Appendix. Odd-rank scalar products as Casimir operators of the d and f shells

1. Conventions and statement

Consider N equivalent electrons in a shell of orbital angular momentum l = 2 or 3, and put n = 2l + 1. The electrons share one radial function, angular momenta are in units of ħ, and the orbitals |m⟩ have Condon–Shortley phases. A 3j symbol is written (a b c; d e f) and a 6j symbol {a b c; d e f}. The unit tensor u(k), of rank k = 0, …, 2l, acts on the orbital of one electron and has reduced matrix element 1:

⟨m|u(k,q)|m′⟩ = (−1)^(l−m) (l k l; −m q m′).   (1)

The symmetry and orthogonality of the 3j symbols give

u(k,q)† = (−1)^q u(k,−q),   Tr[u(k,q)† u(k′,q′)] = δ(k,k′) δ(q,q′)/(2k + 1).   (2)

With i numbering the electrons, define U(k,q) = Σᵢ uᵢ(k,q) and U(k)·U(k) = Σ(q) (−1)^q U(k,q)U(k,−q). For one electron u(k)·u(k) is a rotational scalar of trace 1, so it equals 1/n.

The Hermitian components of rank k are √(2k + 1) times the matrices u(k,0), [u(k,q) + u(k,q)†]/√2 and [u(k,q) − u(k,q)†]/(i√2), with q = 1, …, k. By (2) they are orthonormal under the trace product Tr(A†B). Summing each over the electrons, squaring and adding gives (2k + 1)U(k)·U(k).

Let SO(n) be the group of proper orthogonal transformations of the n real orbitals; it contains the spatial rotations. For a compact connected subgroup Γ, choose Hermitian one-electron generators tₐ, orthonormal under the trace product, and define

C(Γ) = Σₐ [Σᵢ tₐ(i)]².   (3)

This sum is unchanged by an orthogonal change of the basis tₐ. Conjugation by a group element is such a change, so C(Γ) commutes with Γ. The Casimir operators are normalised as G(SO₅) = C(SO₅)/3, G(SO₇) = C(SO₇)/5 and G(G₂) = C(G₂)/4. Here G₂ is a subgroup of SO(7) that each derivation constructs.

With L² the operator of eigenvalue L(L + 1), the identities to be proved are, for f^N,

U(1)·U(1) = L²/84,
7 U(3)·U(3) = 5G(SO₇) − 4G(G₂),
11 U(5)·U(5) = 4G(G₂) − L²/28,   (4)

and, for d^N,

U(1)·U(1) = L²/30,
7 U(3)·U(3) = 3G(SO₅) − L²/10.   (5)

2. The form they impose on two-body operators

The u(k,q) are a basis of the one-electron orbital operators, and a scalar formed from two tensors requires equal ranks. A spin-independent, rotationally invariant two-body operator within the shell is therefore a combination of the products uᵢ(k)·uⱼ(k). Take one built from odd ranks, with real coefficients cₖ:

H = Σ(k odd) cₖ Σ(i<j) uᵢ(k)·uⱼ(k).   (6)

Separating the terms with i = j in the square of U(k) gives

U(k)·U(k) = N/n + 2 Σ(i<j) uᵢ(k)·uⱼ(k).   (7)

Hence H = ½ Σ(k odd) cₖ [U(k)·U(k) − N/n]. For f^N, inserting (4) yields

H = αL² + βG(G₂) + γG(SO₇) + ε,   (8)

α = (c₁/3 − c₅/11)/56,   β = 2(c₅/11 − c₃/7),
γ = 5c₃/14,   ε = −N(c₁ + c₃ + c₅)/14.   (9)

These relations can be inverted: c₃/7 = 2γ/5, c₅/11 = β/2 + 2γ/5 and c₁/3 = 56α + β/2 + 2γ/5. The sets (c₁, c₃, c₅) and (α, β, γ) are thus equivalent. For d^N, inserting (5) yields

H = αL² + βG(SO₅) + ε,   (10)

with α = (c₁/3 − c₃/7)/20, β = 3c₃/14 and ε = −N(c₁ + c₃)/10. In both shells ε is constant within a configuration.

3. First derivation: commutators and highest weights

Rank 1. The reduced matrix element of the orbital angular momentum is √[l(l + 1)(2l + 1)]. By the Wigner–Eckart theorem the vector L is this number times U(1). Squaring gives L² = 84 U(1)·U(1) for f electrons and L² = 30 U(1)·U(1) for d electrons.

All odd ranks. The bilinear form ∫ψχ dΩ, which is the Euclidean product on real orbitals, has the matrix J(m,m′) = (−1)^m δ(m,−m′). Exchanging the first and third columns of the 3j symbol in (1) gives

u(k,q)ᵀ J = (−1)^k J u(k,q).

For odd k this is the condition uᵀJ + Ju = 0 that defines the complexified Lie algebra of SO(n). The odd ranks supply 3 + 7 = 10 independent matrices for n = 5 and 3 + 7 + 11 = 21 for n = 7. Both counts equal n(n − 1)/2, the dimension of that algebra. The Hermitian components of odd rank can therefore serve as the tₐ in (3):

C(SOₙ) = Σ(k odd) (2k + 1) U(k)·U(k).   (11)

For n = 5, subtracting the rank-1 term 3U(1)·U(1) = L²/10 completes the proof of (5).

A subalgebra of the f shell. The recoupling formula for two tensors acting on the same electron gives

[u(k₁,q₁), u(k₂,q₂)] = Σ(k,q) [(−1)^k − (−1)^(k₁+k₂)] √(2k + 1) {k₁ k₂ k; l l l} ⟨k₁q₁, k₂q₂|kq⟩ u(k,q),   (12)

where ⟨k₁q₁, k₂q₂|kq⟩ is a Clebsch–Gordan coefficient. Operators of different electrons commute, so the U(k,q) obey the same relation. Commutation with rank 1 preserves the rank, because rank 1 generates rotations. For l = 3 the commutator of two rank-5 components can contain the ranks 1, 3 and 5, and the rank-3 part is proportional to {5 5 3; 3 3 3}. Racah's sum for this symbol has two terms, which cancel:

{5 5 3; 3 3 3} ∝ 15!/(3! 3! 5! 2!) − 14!/(2! 2! 4! 3!) = 0.

Ranks 1 and 5 thus span a Lie algebra of dimension 14, closed under Hermitian conjugation.

Its roots. The diagonal elements of this algebra are the combinations of u(1,0) and u(5,0). Write their entries as h(m), with h(−m) = −h(m). By (1), the entries for m = 1, 2, 3 are proportional to (1, 2, 3) for rank 1 and to (5, −4, 1) for rank 5. They span the plane

h(3) = h(1) + h(2).

Put r = h(1) and s = h(2) − h(1). Commutation with a diagonal element multiplies a matrix element leading from m to m + q by h(m + q) − h(m). Matrix elements leading from m to −m vanish for odd rank, since their 3j symbol has two equal columns. All remaining elements of u(5,q) have a common multiplier, which is r + s, 2r + s, 3r + s and 3r + 2s for q = 2, 3, 4 and 5 respectively.

For q = 1 the multipliers r and s both occur in u(1,1). Commutation with the diagonal elements separates these two parts, so each belongs to the algebra, and together they span its two-dimensional q = 1 subspace. The positive roots are therefore

r, s, r + s, 2r + s, 3r + s, 3r + 2s.

This is the root system of G₂. Using the Hermitian components of ranks 1 and 5 in (3) gives

C(G₂) = 3 U(1)·U(1) + 11 U(5)·U(5).   (13)

Subtracting (13) from (11) gives the second line of (4). Subtracting 3U(1)·U(1) = L²/28 from (13) gives the third.

Eigenvalues. Let Λ be the highest weight of an irreducible representation, and let ( , ) be the product on weights dual to the trace product. On the highest state the diagonal generators contribute (Λ,Λ) to C. The raising operators annihilate that state, so each pair of raising and lowering operators contributes its commutator, which is the product of Λ with the root. With 2ρ the sum of the positive roots,

C = (Λ, Λ + 2ρ).   (14)

For SO(n), Tr h² = 2[h(1)² + … + h(l)²], so the weights h(m) with m > 0 are orthogonal and have squared length 1/2. The positive roots are h(m) and h(m) ± h(m′) with m > m′ > 0, and 2ρ = Σ(m>0) (2m − 1)h(m). For Λ = w₁h(l) + w₂h(l − 1) + …, equation (14) gives the eigenvalues

G(SO₅) = [w₁(w₁ + 3) + w₂(w₂ + 1)]/6,
G(SO₇) = [w₁(w₁ + 5) + w₂(w₂ + 3) + w₃(w₃ + 1)]/10.   (15)

On the plane of G₂, Tr h² = 4[h(3)² − h(3)h(2) + h(2)²]. Inverting this quadratic form shows that h(3) and h(2) have squared length 1/3 and mutual product 1/6. The roots add to 2ρ = 10r + 6s = 4h(3) + 2h(2). For Λ = λ₁h(3) + λ₂h(2), the eigenvalue of G(G₂) is then

g = (λ₁² + λ₁λ₂ + λ₂² + 5λ₁ + 4λ₂)/12.   (16)

Thus H is diagonal in f^N states labelled by (w₁w₂w₃), (λ₁λ₂) and L, and its eigenvalue is fixed by these labels and N.

4. Second derivation: pair states and invariant tensors

Reduction to two electrons. On the n²-dimensional orbital space of a pair, define X(Γ) = Σₐ tₐ ⊗ tₐ and Xₖ = (2k + 1) uᵢ(k)·uⱼ(k). Equations (3) and (7) become

C(Γ) = Σᵢ Σₐ tₐ(i)² + 2 Σ(i<j) X(Γ),
(2k + 1)U(k)·U(k) = N(2k + 1)/n + 2 Σ(i<j) Xₖ,   (17)

where each X acts on the pair (i, j). Likewise L² = N l(l + 1) + 2 Σ(i<j) lᵢ·lⱼ. A linear relation among these operators holds for every N if it holds for their one-electron parts and for their pair parts.

The pair space contains each L = 0, …, 2l once, and the exchange P of the two orbitals has eigenvalue (−1)^L. The formula for a scalar product in a coupled state gives the eigenvalue of Xₖ:

xₖ(L) = (−1)^L (2k + 1) {l l L; l l k}.   (18)

Racah's sum for this symbol is

{l l L; l l k} = D(L)D(k) Σ(z) (−1)^z (z + 1)!/([(z − 2l − L)! (z − 2l − k)! (2l + L + k − z)!]² (4l − z)!),

where D(k) = (2l − k)! (k!)²/(2l + k + 1)! and z runs over the integers that leave no factorial argument negative. For l = 3 and L = 0, 1, …, 6 in order, the values are

84x₁: -36, -33, -27, -18, -6, 9, 27
84x₃: -84, -42, 14, 42, 14, -42, 14
84x₅: -132, 33, 55, -66, 34, -9, 1
x₁ + x₅: −2, 0, 1/3, −1, 1/3, 0, 1/3
x₁ + x₃ + x₅: −3, −1/2, 1/2, −1/2, 1/2, −1/2, 1/2.

For l = 2 and L = 0, 1, …, 4 they are

10x₁: -6, -5, -3, 0, 4
10x₃: -14, 0, 8, -5, 1
x₁ + x₃: −2, −1/2, 1/2, −1/2, 1/2.

Rotations. On a pair, lᵢ·lⱼ = [L(L + 1) − 2l(l + 1)]/2. The lists show that X₁ = lᵢ·lⱼ/28 for f electrons and X₁ = lᵢ·lⱼ/10 for d electrons. The one-electron parts agree as well, since 3/7 = 12/28 and 3/5 = 6/10. This proves the first lines of (4) and (5).

The orthogonal group. In a basis of real orbitals |a⟩, the matrices i(|a⟩⟨b| − |b⟩⟨a|)/√2 with a < b are orthonormal generators of SO(n). Their squares add to (n − 1)/2, and multiplying out their tensor squares gives

X(SOₙ) = (P − K)/2,   K = Σ(a,b) |aa⟩⟨bb|.   (19)

The vector Σ(a) |aa⟩ is rotationally invariant and has squared norm n, so K is n times the projector on L = 0. Hence X(SOₙ) equals (1 − n)/2 for L = 0, 1/2 for the other even L, and −1/2 for odd L. These are the last rows of the two lists. The one-electron parts also agree, since (3 + 7 + 11)/7 = 3 and (3 + 7)/5 = 2. This proves (11) for every N.

A cross product in the f shell. The seven Hermitian components τₑ of rank 3 transform under rotations like the real orbitals |e⟩. Their matrix elements are the real-basis form of the 3j symbol with three angular momenta equal to 3, which changes sign under exchange of any two columns. Since the τₑ are Hermitian, we can write

⟨a|τₑ|b⟩ = iφ(e,a,b)/√6,

with φ real, totally antisymmetric and rotationally invariant. For real vectors y and z define (y × z)ₑ = Σ(a,b) φ(e,a,b) y(a) z(b). This product is orthogonal to both factors. Because X₃ = Σₑ τₑ ⊗ τₑ,

⟨y ⊗ y|X₃|z ⊗ z⟩ = −|y × z|²/6.

The states y ⊗ y and z ⊗ z are symmetric and so contain even L alone. The list gives x₃ = −1 for L = 0 and x₃ = 1/6 for L = 2, 4 and 6, so X₃ = (1 − K)/6 on symmetric states. The same matrix element therefore equals [(y·z)² − |y|²|z|²]/6, and

|y × z|² = |y|²|z|² − (y·z)².   (20)

Thus φ defines a seven-dimensional vector cross product. By the classification of such products, the orthogonal transformations that preserve it form the compact group G₂, of dimension 14. The orbital space is irreducible under this group. The symmetric pair space splits into irreducible parts of dimensions 1 and 27, and the antisymmetric one into parts of dimensions 7 and 14, the former equivalent to the orbital space.

Rotations preserve φ and hence lie in G₂, so each part consists of complete L multiplets. Counting dimensions assigns L = 0 to 1, L = 2, 4, 6 to 27, L = 3 to 7, and L = 1, 5 to 14.

The Casimir operator from traces. By Schur's lemma the one-electron operator Σₐ tₐ² is a multiple of the identity. Its trace is 14, so it equals 2. On a pair, (17) then reads C(G₂) = 4 + 2X(G₂), and X(G₂) is constant on each of the four inequivalent parts. On the invariant state C = 0, so X = −2. On the seven-dimensional part C has its one-electron value 2, so X = −1.

The other two values follow from

Tr X = Σₐ (Tr tₐ)² = 0,   Tr(XP) = Σₐ Tr tₐ² = 14.

The trace of X is therefore 7 over the symmetric states and −7 over the antisymmetric states. Calling the unknown values ξ and η,

−2 + 27ξ = 7,   −7 + 14η = −7,

so ξ = 1/3 for L = 2, 4, 6 and η = 0 for L = 1, 5. These four values reproduce the row x₁ + x₅. The one-electron parts agree because (3 + 11)/7 = 2. This proves (13) for every N. Taking differences of (11), (13) and the rank-1 identities gives (4) and (5).

5. The configuration 4f² of Ce²⁺

Treat the free ion as a pure 4f² configuration in LS coupling, without spin–orbit interaction. Antisymmetry makes the even-L terms singlets and the odd-L terms triplets. The orbital state with both electrons in m = 3 is a highest state with labels (200) and (20). The antisymmetric state of m = 3 and m = 2 is a highest state with labels (110) and (11). The term ³F also belongs to (110) but carries the one-electron G₂ label (10), and ¹S is invariant.

For a model of H, assume c₁ = 4000 cm⁻¹, c₃ = 3000 cm⁻¹ and c₅ = 1000 cm⁻¹, with energies expressed as wavenumbers. Equation (9) gives α = 22.2 cm⁻¹, β = -675.3 cm⁻¹, γ = 1071.4 cm⁻¹ and ε = -1142.9 cm⁻¹. Equations (8), (15) and (16) then give the model's term shifts:

Term | (w₁w₂w₃) | (λ₁λ₂) | G(SO₇) | g | shift in cm⁻¹
¹S | (000) | (00) | 0 | 0 | -1142.9
³P | (110) | (11) | 1 | 1 | -702.4
¹D | (200) | (20) | 7/5 | 7/6 | -297.6
³F | (110) | (10) | 1 | 1/2 | -142.9
¹G | (200) | (20) | 7/5 | 7/6 | 13.0
³H | (110) | (11) | 1 | 1 | -81.2
¹I | (200) | (20) | 7/5 | 7/6 | 501.1

The second route gives the same shifts as Σ(k odd) cₖxₖ(L)/(2k + 1). For any choice of the cₖ, terms with equal group labels differ in shift through α alone: ³H and ³P by 28α, ¹G and ¹D by 14α, and ¹I and ¹G by 22α.

The shifts from the second route (points) are compared in the figure with the Casimir form (8), drawn as a continuous function of L for each set of labels (w₁w₂w₃)(λ₁λ₂), at c₁ = 4000 cm⁻¹, c₃ = 3000 cm⁻¹ and c₅ = 1000 cm⁻¹. The curves are one parabola αL(L + 1) displaced by βg + γG(SO₇) + ε, and each of the seven terms falls on the curve of its own labels. For these coefficients the curve through ³F lies only 21.6 cm⁻¹ above the one through ¹D, ¹G and ¹I.

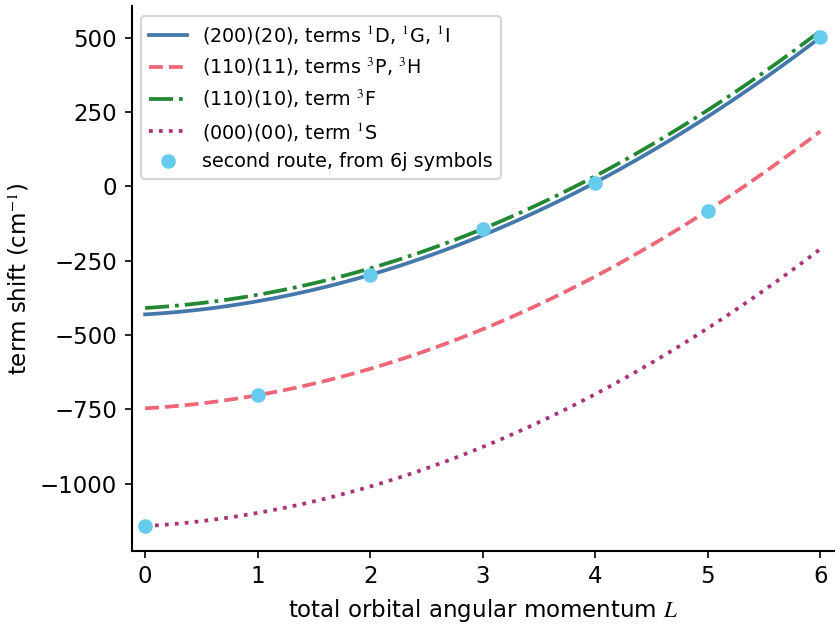

6. What each route assumes

Both routes assume a single shell with a common radial function, the normalisations (1) and (3), and the standard algebra of angular momentum. Neither uses antisymmetry to prove (4) and (5). These identities hold on the full N-fold orbital product space, and hence on the antisymmetric states of orbit and spin.

Equations (8) and (10) require in addition that H be a two-body operator, independent of spin, rotationally invariant and built from odd ranks. By (2) the pair operators Xₖ are linearly independent. For two electrons, a contribution of even rank k ≥ 2 therefore cannot be absorbed into the coefficients or the constant.

The first route assumes the recoupling formula behind (12), the classification of semisimple Lie algebras by their roots, and the theorem of the highest weight. Its inputs specific to the f shell are the zero of {5 5 3; 3 3 3} and the diagonal elements of ranks 1 and 5. It yields the operator identities together with the eigenvalues (15) and (16) for every irreducible representation.

The second route assumes the coupled-state formula (18), Schur's lemma, and the theorem that a seven-dimensional cross product has the symmetry group G₂, with the stated splitting of the pair space. It obtains the cross product from the equality x₃(2) = x₃(4) = x₃(6) and uses neither (12) nor any root or weight. It yields the operator identities for every N, with the eigenvalues for one and two electrons.

The two constructions give the same subgroup G₂. The Lie algebra found in the second route is a rotationally invariant subspace of dimension 14 in the algebra of SO(7), whose irreducible parts under rotations have dimensions 3, 7 and 11. The one selection that adds to 14 is 3 + 11, which is the algebra of ranks 1 and 5 found in the first route.